# Minimum current of a long-channel ambipolar transistor

**Result.** Let electrons and holes have the same mobility $\mu$, and let the thresholds satisfy $V_n\ge V_p$. For a drain voltage $V_d>V_n-V_p$, the current as a function of gate voltage has a single minimum, at

$$V_g^{\min}=\frac{V_d+V_n+V_p}{2},\qquad I_{\min}=\frac{\mu C W}{4L}\,(V_d-V_n+V_p)^2 .$$

**Conventions.** Voltages are measured from the source, and $V_d>0$. The coordinate $x$ runs from the source, $x=0$, to the drain, $x=L$. The channel has width $W$, and $C$ is the gate capacitance per unit area. The current $I$ is positive when it enters at the drain. The local channel voltage $V(x)$ is the quasi-Fermi voltage shared by electrons and holes, with $V(0)=0$ and $V(L)=V_d$. The symbol $(z)_+$ means $z$ for $z>0$ and zero otherwise.

**Premises.**

1. The gradual-channel approximation holds: the sheet charge at $x$ depends on the local difference $V_g-V(x)$. The magnitudes of the electron and hole charge per unit area are
$$Q_n=C\,(V_g-V-V_n)_+,\qquad Q_p=C\,(V+V_p-V_g)_+ .$$
2. The mobility $\mu$ is constant, and the current is $I=\mu W(Q_n+Q_p)\,dV/dx$.
3. The contacts supply both carrier types without a voltage drop. The state is steady and no current flows through the gate.
4. Thermal and residual carriers between the thresholds are neglected, in the sense of the limit taken in Problem 1.

The abbreviation $S=V_d-V_n+V_p$ is used throughout. The condition on the drain voltage is then $S>0$.

## Problem 1: From local charge to current

Show that electrons and holes do not occupy the same place, and that

$$I=\frac{\mu W}{L}\int_0^{V_d}(Q_n+Q_p)\,dV ,$$

even when part of the channel voltage drops where both charges vanish.

**Solution.** Electrons require $V_g-V>V_n$, and holes require $V_g-V<V_p$. Since $V_p\le V_n$, the two conditions exclude each other.

Where $V_p\le V_g-V\le V_n$, both charges are zero. Place a small residual charge $q>0$ per unit area there. The total charge is now positive everywhere, so $V$ rises steadily from source to drain and can replace $x$ as the variable of integration. The current is the same at every $x$. Integrating $I\,dx=\mu W Q\,dV$ along the channel gives

$$IL=\mu W\left[\int_0^{V_d}(Q_n+Q_p)\,dV+q\,g\right],$$

where $g$ is the part of the drain voltage that falls between the thresholds. It obeys $g\le V_n-V_p$, so $qg\to0$ as $q\to0$, and the stated integral remains.

The section between the thresholds has length $\mu W q g/I$. If the limiting current is positive, this length tends to zero while the voltage $g$ across it stays. In the limit, $V(x)$ therefore jumps by $g$ at one point.

## Problem 2: Current at every gate voltage

Evaluate the integral of Problem 1 for arbitrary $V_g$.

**Solution.** An antiderivative of $(a-V)_+$ with respect to $V$ is $-\tfrac12(a-V)_+^2$. With $a=V_g-V_n$, the electrons contribute

$$\int_0^{V_d}Q_n\,dV=\frac C2\left[(V_g-V_n)_+^2-(V_g-V_n-V_d)_+^2\right].$$

An antiderivative of $(V-b)_+$ is $\tfrac12(V-b)_+^2$. With $b=V_g-V_p$, the holes contribute

$$\int_0^{V_d}Q_p\,dV=\frac C2\left[(V_d+V_p-V_g)_+^2-(V_p-V_g)_+^2\right].$$

The sum, multiplied by $\mu W/L$, is

$$I=\frac{\mu CW}{2L}\left[(V_g-V_n)_+^2-(V_g-V_n-V_d)_+^2+(V_d+V_p-V_g)_+^2-(V_p-V_g)_+^2\right].$$

## Problem 3: The ambipolar window

Find the gate voltages at which electrons are present at the source and holes at the drain. Simplify the current there, and show what happens when $S\le0$.

**Solution.** Electrons at the source, where $V=0$, require $V_g>V_n$. Holes at the drain, where $V=V_d$, require $V_g<V_d+V_p$. Both conditions hold in the window

$$V_n<V_g<V_d+V_p .$$

Its width is $V_d+V_p-V_n=S$, so it exists precisely when $S>0$.

Inside the window, $V_g-V_n-V_d<V_p-V_n\le0$ and $V_p-V_g<V_p-V_n\le0$. The two subtracted squares in Problem 2 therefore vanish, and

$$I=\frac{\mu CW}{2L}\left[(V_g-V_n)^2+(V_d+V_p-V_g)^2\right].$$

By continuity this form also holds at the two edges.

If $S\le0$, then $V_d+V_p\le V_n$. For any gate voltage with $V_d+V_p\le V_g\le V_n$, all four squares in Problem 2 vanish and $I=0$. The condition $S>0$ thus separates a positive minimum current from a zero one.

## Problem 4: The minimum inside the window

For $S>0$, find the lowest current inside the window.

**Solution.** Measure the gate voltage from the middle of the window:

$$V_g=\frac{V_d+V_n+V_p}{2}+\delta .$$

Then

$$V_g-V_n=\frac S2+\delta,\qquad V_d+V_p-V_g=\frac S2-\delta .$$

The squares add up to $S^2/2+2\delta^2$, so

$$I=\frac{\mu CW}{4L}\left(S^2+4\delta^2\right).$$

The current is lowest at $\delta=0$, where it equals $\mu CWS^2/(4L)$. At the edges, $\delta=\pm S/2$, it is twice as large.

## Problem 5: No lower current outside the window

Show that the minimum of Problem 4 is the lowest current over all gate voltages.

**Solution.** Take first $V_g>V_d+V_p$. Both hole terms vanish. Since $S>0$, also $V_g>V_n$, and

$$\frac{dI}{dV_g}=\frac{\mu CW}{L}\left[(V_g-V_n)-(V_g-V_n-V_d)_+\right].$$

The bracket is $V_g-V_n$ up to $V_g=V_n+V_d$ and equals $V_d$ beyond it. It is positive in both ranges, so the current rises as the gate voltage moves up from the window.

Take next $V_g<V_n$. Both electron terms vanish, and $V_d+V_p-V_g>S>0$. Hence

$$\frac{dI}{dV_g}=-\frac{\mu CW}{L}\left[(V_d+V_p-V_g)-(V_p-V_g)_+\right].$$

The bracket is $V_d+V_p-V_g$ for $V_g\ge V_p$ and equals $V_d$ for $V_g<V_p$. It is positive, so the current rises as the gate voltage moves down from the window.

The current is continuous, and at each edge it is $2I_{\min}$. Everywhere outside the window it is therefore larger than $2I_{\min}$. Together with Problem 4, this proves the result.

## Problem 6: The channel at the minimum

Find $V(x)$ at the minimum and the place where electrons and holes meet.

**Solution.** At the minimum $V_g-V_n=S/2$, so the electron charge is $Q_n=C(S/2-V)$ for $V<S/2$. Integrating $I_{\min}dx=\mu WQ_n\,dV$ from the source gives

$$\frac{S^2}{4L}\,x=\frac12\left[\frac{S^2}{4}-\left(\frac S2-V\right)^2\right],$$

and therefore

$$V(x)=\frac S2\left[1-\sqrt{1-\frac{2x}{L}}\right],\qquad 0\le x<\frac L2 .$$

The electron section ends at $x=L/2$, where $V$ reaches $S/2$. The hole charge is $Q_p=C(V-V_d+S/2)$, and the same integration backwards from the drain gives

$$V(x)=V_d-\frac S2\left[1-\sqrt{\frac{2x}{L}-1}\right],\qquad \frac L2<x\le L .$$

On the hole side of the middle, $V=V_d-S/2$. The jump there is $V_d-S=V_n-V_p$, in agreement with Problem 1. Electrons and holes meet at mid-channel, where they recombine. The electron charge at the source and the hole charge at the drain have the same magnitude, $CS/2$.

## Problem 7: Black phosphorus on hafnium oxide

A model transistor represents a black phosphorus channel on 20 nm of HfO$_2$. The channel is 5 µm long and 10 µm wide, and the drain voltage is 2 V. The assumed model parameters are a relative oxide permittivity $\kappa$ of 20, a mobility of 200 cm²/(V s) for both carriers, and thresholds $V_n$ of 0.3 V and $V_p$ of −0.1 V. The gate capacitance is taken as that of the oxide alone, $C=\kappa\varepsilon_0/t$, with oxide thickness $t$.

(a) Find the gate voltage and the current at the minimum.

(b) Find the carrier density at the source and at the drain in that state.

(c) By what factor does the current grow when the gate is raised to $V_n+V_d$?

(d) Which drain voltage gives a minimum current of 0.02 mA?

**Solution.** (a) The threshold separation $V_n-V_p$ is 0.400 V. It is smaller than the drain voltage, so the result applies, with $S$ equal to 1.60 V. The capacitance is 0.00885 F/m². The minimum lies at

$$V_g^{\min}=\frac{V_d+V_n+V_p}{2},$$

which is 1.10 V. The current there, $I_{\min}=\mu CWS^2/(4L)$, is 0.227 mA.

(b) By Problem 6, the electron density at the source and the hole density at the drain are both $CS/(2e)$, where $e$ is the elementary charge. This gives 4.42 × 10¹² cm⁻².

(c) At $V_g=V_n+V_d$ the first square in Problem 2 is $V_d^2$ and the other three vanish. The current is $\mu CWV_d^2/(2L)$, and its ratio to the minimum is

$$\frac{I(V_n+V_d)}{I_{\min}}=\frac{2V_d^2}{S^2},$$

which is 3.12. Mobility, capacitance and channel dimensions cancel from this ratio.

(d) Solving the formula for $I_{\min}$ for the drain voltage, with the positive root required by $S>0$, gives

$$V_d=V_n-V_p+\sqrt{\frac{4L\,I_{\min}}{\mu CW}} .$$

For the requested current this is 0.875 V. The gate voltage of the minimum moves with the drain voltage, to 0.538 V.

Lowering the drain voltage from 2 V to 0.875 V moves the minimum to a smaller gate voltage and a smaller current. The plot shows this with the full current of Problem 2 at both drain voltages, for fixed thresholds $V_n$ of 0.3 V and $V_p$ of −0.1 V, a mobility of 200 cm²/(V s), and the oxide and channel dimensions given above. The points mark the minima calculated in (a) and (d), and each curve rises on both sides of its point.

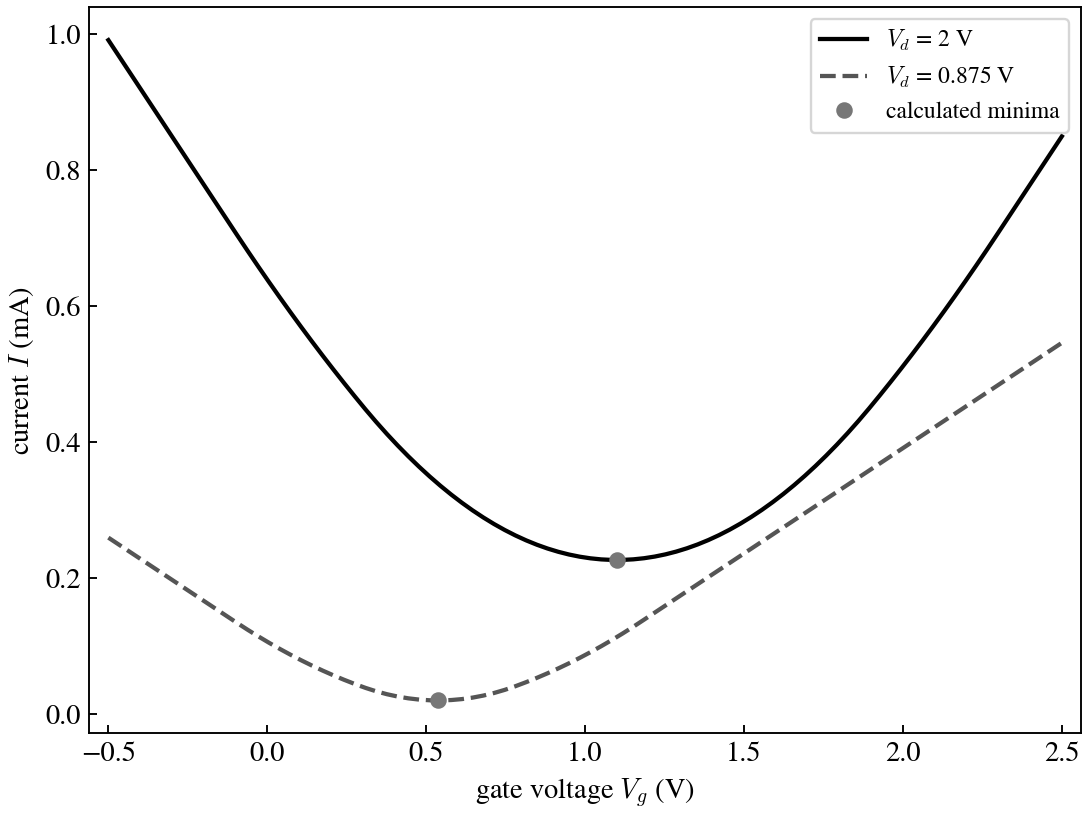

These values belong to the model transistor with its assumed parameters.